\section*{The density at the nucleus in s states}

\paragraph{What is assumed of the potential.}
A particle of mass $\mu$ obeys the nonrelativistic Schr\"odinger equation, without spin terms, in a real central potential $V(r)$. For an electron bound to a nucleus of mass $M$, $\mu=m_eM/(m_e+M)$ and $r$ is the distance between the two, so $|\psi(0)|^2$ is the probability density of the electron at the nucleus. We take $V$ to be continuously differentiable for $r>0$ and to vanish at infinity. We take $rV(r)$ to be analytic at the origin, so that
\begin{equation}\label{eq:origin}
V(r)=-\frac{\kappa_0}{r}+V_0+O(r),
\end{equation}
where $\kappa_0$ may be zero. The state is bound, with energy $E<0$. Write $\psi=Y_{lm}\,u(r)/r$, with $Y_{lm}$ normalised on the unit sphere, $u$ real and $\int_0^\infty u^2\,dr=1$. The mean of a function $A(r)$ is then $\langle A\rangle=\int_0^\infty A\,u^2\,dr$. With primes for derivatives, the radial equation is
\begin{equation}\label{eq:radial}
u''=Q\,u,\qquad Q(r)=\frac{2\mu}{\hbar^2}\,[V(r)-E]+\frac{l(l+1)}{r^2}.
\end{equation}

\paragraph{Why $u$ vanishes at the origin.}
By (\ref{eq:origin}) the Frobenius method applies at $r=0$, and it gives the leading powers $r^{l+1}$ and $r^{-l}$. For $l\ge1$ the second is not square integrable. For $l=0$ it is square integrable, and another argument is needed. If $u(0)\ne0$, then $\psi$ behaves as $1/r$, and $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$ puts a delta function into the Schr\"odinger equation. The terms $V\psi$ and $E\psi$ are at most as singular as $r^{-2}$, hence locally integrable in three dimensions, and cannot cancel it. This solution is therefore rejected too.

Insert $u=Cr^{l+1}(1+c_1r+\dots)$ into (\ref{eq:radial}). The terms in $r^{l-1}$ cancel, and those in $r^l$ give $(l+2)(l+1)c_1=l(l+1)c_1-2\mu\kappa_0/\hbar^2$. Thus
\begin{equation}\label{eq:series}
u=Cr^{l+1}\left[1-\frac{\mu\kappa_0}{(l+1)\hbar^2}\,r+O(r^2)\right],
\end{equation}
with $C\ne0$, since $C=0$ would make the whole series vanish. It follows that $\psi$ is proportional to $r^l$ near the origin, and that $\psi(0)=0$ for $l>0$. For $l=0$, $|Y_{00}|^2=1/4\pi$ gives
\begin{equation}\label{eq:slope}
|\psi(0)|^2=\frac{C^2}{4\pi}=\frac{u'(0)^2}{4\pi}.
\end{equation}

\paragraph{How a value at one point becomes an integral.}
Equation (\ref{eq:slope}) calls for $u'^2$ at the end of the radial interval, so we look for a total derivative that contains it. Using $u''=Qu$,
\begin{equation}\label{eq:total}
\frac{d}{dr}\left(u'^2-Qu^2\right)=2u'u''-2Quu'-Q'u^2=-Q'u^2 .
\end{equation}
At infinity $Q$ tends to the positive constant $2\mu|E|/\hbar^2$, so the normalisable solution and its derivative decay exponentially and the bracket vanishes. At the origin, (\ref{eq:series}) gives $Qu^2=l(l+1)C^2r^{2l}+O(r^{2l+1})$. This tends to zero for $l>0$ because of the power, and for $l=0$ because the first coefficient is zero. The term $u'^2$ tends to $C^2$ for $l=0$ and to zero for $l>0$. Integration of (\ref{eq:total}) from $0$ to $\infty$ therefore yields
\begin{equation}\label{eq:master}
u'(0)^2=\int_0^\infty Q'\,u^2\,dr .
\end{equation}

\paragraph{The two cases are taken separately.}
For $l=0$ the centrifugal term is absent from $Q$ before any integral is taken, so no product of $l(l+1)$ with the divergent mean $\langle r^{-3}\rangle$ arises. Then $Q'=2\mu V'/\hbar^2$, and $V'u^2$ tends to the finite value $\kappa_0C^2$ at the origin. Equations (\ref{eq:slope}) and (\ref{eq:master}) give, for every bound s state of a potential that meets the premises,
\begin{equation}\label{eq:force}
|\psi(0)|^2=\frac{\mu}{2\pi\hbar^2}\left\langle\frac{dV}{dr}\right\rangle .
\end{equation}
For $l>0$ the left side of (\ref{eq:master}) is zero and $Q'=2\mu V'/\hbar^2-2l(l+1)/r^3$, so
\begin{equation}\label{eq:balance}
\left\langle\frac{dV}{dr}\right\rangle=\frac{\hbar^2l(l+1)}{\mu}\left\langle\frac{1}{r^3}\right\rangle\qquad(l>0).
\end{equation}
The right side of (\ref{eq:balance}) is positive while $\psi(0)=0$, so (\ref{eq:force}) must not be applied to these states.

\paragraph{Why a stationary state can have this mean force.}
The vector $\nabla V=V'\,\hat{\mathbf r}$ is odd under inversion and $|\psi|^2$ is even. Hence $\langle\nabla V\rangle=0$, as Ehrenfest's theorem requires of a stationary state. Equation (\ref{eq:force}) contains the radial component $V'$, which is even and is not constrained by this argument. Since $C\ne0$, its mean is positive: the mean radial force $-\langle V'\rangle$ points inward.

\paragraph{The Coulomb spectrum for non-integer $l$.}
Now take $V=-\kappa/r$ with $\kappa>0$, and define the length $a=\hbar^2/\mu\kappa$. Then $\langle V'\rangle=\kappa\langle r^{-2}\rangle$. We shall obtain this mean by differentiating the energy with respect to $l$, which requires the spectrum of (\ref{eq:radial}) for real $l\ge0$, with $u\sim r^{l+1}$ at the origin. Define $n>0$, $\rho$ and $w$ by
\begin{equation}\label{eq:energy}
E=-\frac{\kappa}{2an^2},\qquad \rho=\frac{2r}{na},\qquad u=r^{l+1}e^{-\rho/2}\,w(\rho).
\end{equation}
Substitution turns (\ref{eq:radial}) into Kummer's equation,
\begin{equation}
\rho\,\frac{d^2w}{d\rho^2}+(2l+2-\rho)\,\frac{dw}{d\rho}+(n-l-1)\,w=0 .
\end{equation}
Its regular solution ${}_1F_1(l+1-n;2l+2;\rho)$ grows as $e^\rho$ times a power of $\rho$ unless the series terminates. Normalisability thus requires
\begin{equation}\label{eq:n}
n=n_r+l+1,\qquad n_r=0,1,2,\dots,
\end{equation}
where $n_r$ is the degree of the polynomial $w$. No step required $l$ to be an integer.

\paragraph{Why the derivative may be taken at $l=0$.}
Let $u_l$ and $u_\lambda$ be normalised solutions with the same $n_r$, with $C>0$ and with angular parameters $\lambda>l\ge0$. Multiply the radial equation of each by the other function, subtract and integrate. The second derivatives give the boundary term $u_lu_\lambda'-u_\lambda u_l'$, which vanishes at infinity and is of order $r^{l+\lambda+1}$ at the origin. What remains is
\begin{equation}
(E_\lambda-E_l)\int_0^\infty u_lu_\lambda\,dr=\frac{\hbar^2}{2\mu}(\lambda-l)(\lambda+l+1)\int_0^\infty\frac{u_lu_\lambda}{r^2}\,dr .
\end{equation}
Divide by $\lambda-l$ and let $\lambda\to l$ from above. Both integrands stay bounded at the origin, also for $l=0$, and decay exponentially, so dominated convergence allows the limit under the integrals. This gives the Hellmann--Feynman relation
\begin{equation}\label{eq:hf}
\left(\frac{\partial E}{\partial l}\right)_{n_r}=\frac{\hbar^2(2l+1)}{2\mu}\left\langle\frac1{r^2}\right\rangle .
\end{equation}
The quantity held fixed is $n_r$, so by (\ref{eq:n}) $n$ changes with $l$, and the left side equals $dE/dn=\kappa/an^3$. With $\hbar^2/\mu=\kappa a$,
\begin{equation}\label{eq:rm2}
\left\langle\frac1{r^2}\right\rangle=\frac{2}{(2l+1)\,n^3a^2}.
\end{equation}

\paragraph{The Coulomb density.}
Put $l=0$ in (\ref{eq:rm2}) and insert it in (\ref{eq:force}), where $\mu\kappa/\hbar^2=1/a$. For a nucleus of charge $Ze$, $\kappa=Ze^2/4\pi\varepsilon_0$ in SI units, and $a=a_0m_e/Z\mu$, with the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/m_ee^2$. Hence
\begin{equation}\label{eq:coulomb}
|\psi_{ns}(0)|^2=\frac{1}{2\pi a}\,\frac{2}{n^3a^2}=\frac{1}{\pi n^3a^3}=\frac{Z^3}{\pi n^3a_0^3}\left(\frac{\mu}{m_e}\right)^3 .
\end{equation}

\paragraph{Where the form with $dE/dn$ comes from.}
At $l=0$, (\ref{eq:hf}) reads $\langle r^{-2}\rangle=(2\mu/\hbar^2)\,dE/dn$. Leaving the derivative unevaluated in (\ref{eq:force}) gives
\begin{equation}\label{eq:dedn}
|\psi_{ns}(0)|^2=\frac{\mu^2\kappa}{\pi\hbar^4}\,\frac{dE}{dn}.
\end{equation}
In atomic units ($\hbar=m_e=e^2/4\pi\varepsilon_0=1$) and for $\mu=m_e$, this is $(Z/\pi)\,dE/dn=Z^3/\pi n^3$. The Coulomb form of $V$ entered (\ref{eq:dedn}) twice: it made $V'$ proportional to $r^{-2}$, and it made $E$ depend on $n_r$ and $l$ through their sum.

\paragraph{A potential with an attractive core.}
To apply (\ref{eq:force}) beyond the Coulomb case, we choose an s state and construct its potential. Use $x=r/a$, and write $V=(\kappa/a)\,v(x)$ and $E=(\kappa/a)\,\mathcal E$. For a core radius $b>0$ and a number $0<\nu<1$, let $\psi$ be proportional to
\begin{equation}
f(x)=e^{-x/\nu}(x+\beta)^{-\gamma},\qquad \beta=\frac ba,\qquad \gamma=1-\nu .
\end{equation}
With $g=f'/f=-1/\nu-\gamma/(x+\beta)$, the Schr\"odinger equation becomes $v-\mathcal E=\frac12(g'+g^2)+g/x$. Requiring $v\to0$ at infinity fixes $\mathcal E=-1/2\nu^2$, and collecting terms with $1/\nu=1+\gamma/\nu$ gives
\begin{equation}\label{eq:core}
v=-\frac1x+\Delta v,\qquad \Delta v=-\frac{\gamma(1+\beta/\nu)}{x(x+\beta)}+\frac{\gamma(1+\gamma)}{2(x+\beta)^2}.
\end{equation}
The addition $\Delta v$ is negative everywhere, because $(1+\gamma)/2<1$ and $x<x+\beta$. It falls off as $x^{-2}$, so the Coulomb tail is retained. The potential meets (\ref{eq:origin}) with $\kappa_0=\kappa(1/\nu+\gamma/\beta)$, and $f$, having no node, is its ground state.

Define the enhancement over the Coulomb ground state as $\eta=\pi a^3|\psi(0)|^2$. Direct normalisation gives
\begin{equation}\label{eq:direct}
\eta=\frac{\beta^{-2\gamma}}{4J},\qquad J=\int_0^\infty x^2f^2\,dx .
\end{equation}
Equation (\ref{eq:force}) gives $\eta=\frac12\langle dv/dx\rangle$, which splits into a part from the Coulomb force and a part from the core force:
\begin{equation}\label{eq:split}
\eta=\eta_{\rm C}+\eta_{\rm core},\qquad \eta_{\rm C}=\frac1{2J}\int_0^\infty f^2\,dx,\qquad \eta_{\rm core}=\frac1{2J}\int_0^\infty x^2f^2\,\frac{d\Delta v}{dx}\,dx .
\end{equation}
As $\beta\to0$ at fixed $\nu$, $J$ tends to the finite value $\Gamma(3-2\gamma)(\nu/2)^{3-2\gamma}$, and $\eta$ grows without bound. The binding energy and the Coulomb tail together therefore do not determine the density at the origin.

\paragraph{Illustration: a model of the phosphorus donor in silicon.}
The model is one electron in a single isotropic band, with an assumed effective mass $\mu=0.3\,m_e$, bound to a fixed charge $+e$. Here $\psi$ is the effective-mass envelope function, and the densities below are envelope densities of this model. The charge is screened by the static dielectric constant of silicon, $\varepsilon_r=11.7$ (compiled value, Ioffe Institute), so $Z$ is replaced by $1/\varepsilon_r$. The Coulomb potential alone gives $a=2.06$~nm, a ground-state binding energy $E_1=\kappa/2a=29.8$~meV and, from (\ref{eq:coulomb}),
\begin{equation}
|\psi_{1s}(0)|^2=0.0362\ \mathrm{nm}^{-3}.
\end{equation}

Now add the core (\ref{eq:core}), with an assumed binding energy $E_B=45$~meV and an assumed radius $b=0.2$~nm. Then $\nu=\sqrt{E_1/E_B}=0.814$ and $\beta=0.0969$. Numerical integration gives $J=0.131$, and (\ref{eq:direct}) yields
\begin{equation}
\eta=4.54,\qquad |\psi(0)|^2=0.164\ \mathrm{nm}^{-3}.
\end{equation}
The force integrals (\ref{eq:split}) give $\eta_{\rm C}=2.30$ and $\eta_{\rm core}=2.24$, whose sum reproduces $\eta$. The enhancement thus has two sources: the contracted state has a larger mean Coulomb force, $\eta_{\rm C}>1$, and the core adds a mean inward force of its own. Replacing $n$ by $\nu$ in the Coulomb result (\ref{eq:coulomb}) would give the smaller factor $\nu^{-3}=1.85$, independent of $b$. In the model, halving $b$ at the same binding energy raises the enhancement from $4.54$ to $5.75$.

Equation (\ref{eq:split}) divides the enhancement into a Coulomb part and a core part, and the figure shows both, with their sum $\eta$, against the core radius $b$ at fixed $E_B=45$ meV and $a=2.06$ nm. The two parts are nearly equal at the assumed $b=0.2$ nm; for smaller cores $\eta_{\rm C}$ rises only slowly, and the core force supplies most of the growth. Over the whole range $\eta$ lies above the value $\nu^{-3}=1.85$ that the binding energy alone would suggest.

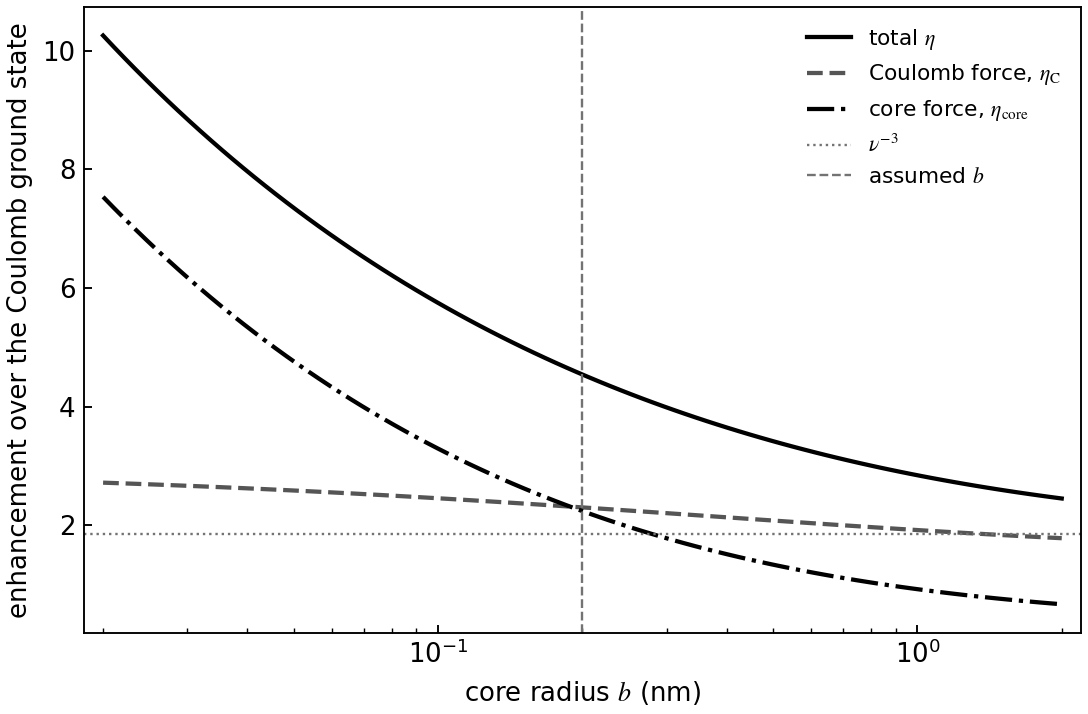

